**Worked problem: nonresonant susceptibility of silicon from a CARS line**

**Problem.** Pump (ω₁, vacuum wavelength 2600 nm) and Stokes (ω₂) waves drive the optical phonon of silicon at 300 K. The anti-Stokes signal at 2ω₁ − ω₂ is recorded against δ = ω₁ − ω₂. The following readings are made up for the exercise:

- maximum: δ/(2πc) = 519.8 cm⁻¹, Imax = 5000 detector units
- minimum: δ/(2πc) = 537.6 cm⁻¹, Imin = 0.5 detector units
- spontaneous Stokes scattering of the pump: S = 4 × 10⁻⁸ cm⁻¹ sr⁻¹, the scattered power per solid angle, normal to the induced dipole, divided by incident intensity and volume

Find the phonon frequency Ω, the damping Γ and χNR.

**Conventions and premises.** Fields are E = ½E₁exp(−iω₁t) + ½E₂exp(−iω₂t) + c.c., all polarizations are parallel, and the anti-Stokes polarization amplitude is P = ε₀χE₁²E₂*. The signal is I = K|χ|² with constant K. Twice the largest anti-Stokes photon energy is 1.09 eV, below the gap of 1.12 eV (compiled value, Wing 2021); we take χNR as real. One phonon coordinate Q, with mass density ρ, modulates the linear susceptibility by χ′Q, with χ′ real and independent of frequency. Incident and scattered waves have the same refractive index n.

**Step 1: resonance and cross-section.** The coupling energy density −½ε₀χ′QE² gives

Q̈ + 2ΓQ̇ + Ω²Q = ε₀χ′E²/(2ρ).

The component of E² at δ has amplitude E₁E₂*. To leading order in (Ω − δ)/Ω and Γ/Ω, the amplitude of Q is ε₀χ′E₁E₂*/[4ρΩ(Ω − δ − iΓ)]. Its product with the pump gives P = ½ε₀χ′QE₁, hence

χ = χNR + A/(Ω − δ − iΓ), A = ε₀χ′²/(8ρΩ) > 0.

In spontaneous scattering from a volume V, the phase-matched phonon mode has squared Stokes matrix element ħ(N + 1)/(2ρVΩ), where N = 1/[exp(ħΩ/kT) − 1]. The dipole amplitude p = Vε₀χ′QE₁ radiates nωS⁴|p|²/[2ε₀c³(4π)²] per solid angle normal to itself, with ωS = ω₁ − Ω. Division by V and by the intensity ½nε₀c|E₁|² gives

S = ωS⁴ħ(N + 1)χ′²/[2(4πc²)²ρΩ],

A = 4π²ε₀c⁴S/[ħωS⁴(N + 1)].

**Step 2: extrema.** With x = (Ω − δ)/Γ, a = A/(ΓχNR) and INR = KχNR²,

I/INR = [(x + a)² + 1]/(x² + 1).

Setting the derivative to zero gives x² + ax − 1 = 0. The roots differ by √(a² + 4) and have product −1. At each root x + a = 1/x, so I/INR = 1/x². Therefore

Imax Imin = INR².

The maximum lies at the smaller δ, so its x is positive and a > 0. Define q = (Imax/Imin)^(1/4). The maximum is at x = 1/q and the minimum at x = −q, so

a = q − 1/q, δmin − δmax = Γ(q + 1/q), χNR = A/(Γa).

**Step 3: numbers.**

- q = 10.0, a = 9.90, INR = 50.0 detector units
- Γ/(2πc) = 1.76 cm⁻¹, or Γ = 3.32 × 10¹¹ s⁻¹
- Ω/(2πc) = δmax/(2πc) + Γ/(2πcq) = 520.0 cm⁻¹
- N + 1 = 1.09, ωS = 6.27 × 10¹⁴ s⁻¹
- A = 6.38 × 10⁻⁷ m² V⁻² s⁻¹

**Result:** χNR = A/(Γa) = **1.94 × 10⁻¹⁹ m² V⁻²**, positive, in the stated convention for P.

The signal peaks close to Ω and drops to a deep minimum on the high-δ side, near the crossing of the resonant term alone with the nonresonant level INR, where the two contributions nearly cancel. The curves show I and its resonant part K|A/(Ω − δ − iΓ)|² against δ/(2πc), with Ω/(2πc) = 520.0 cm⁻¹, Γ/(2πc) = 1.76 cm⁻¹, a = 9.90 and INR = 50.0 detector units held fixed; the points are the two readings used to determine these parameters.

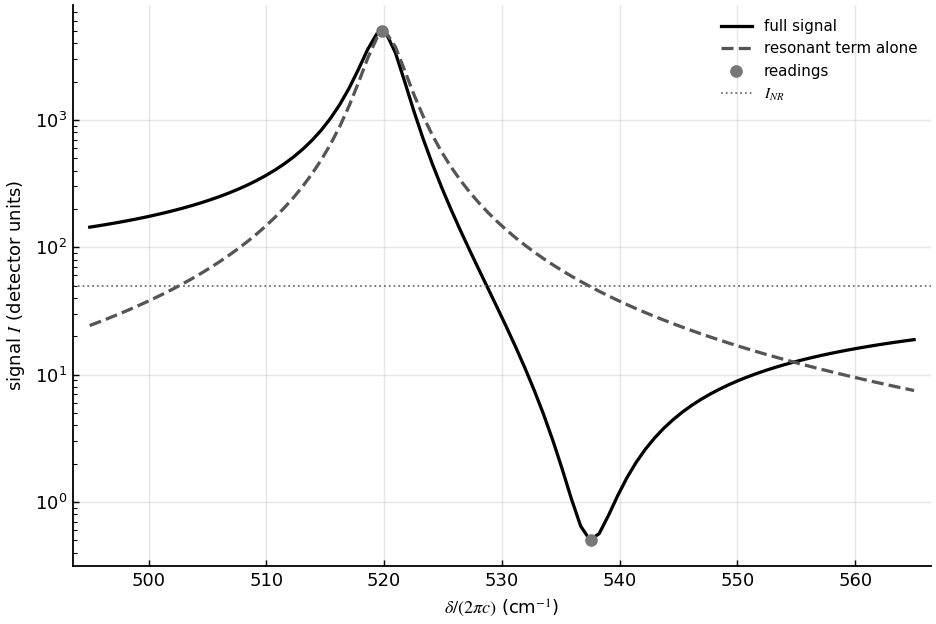

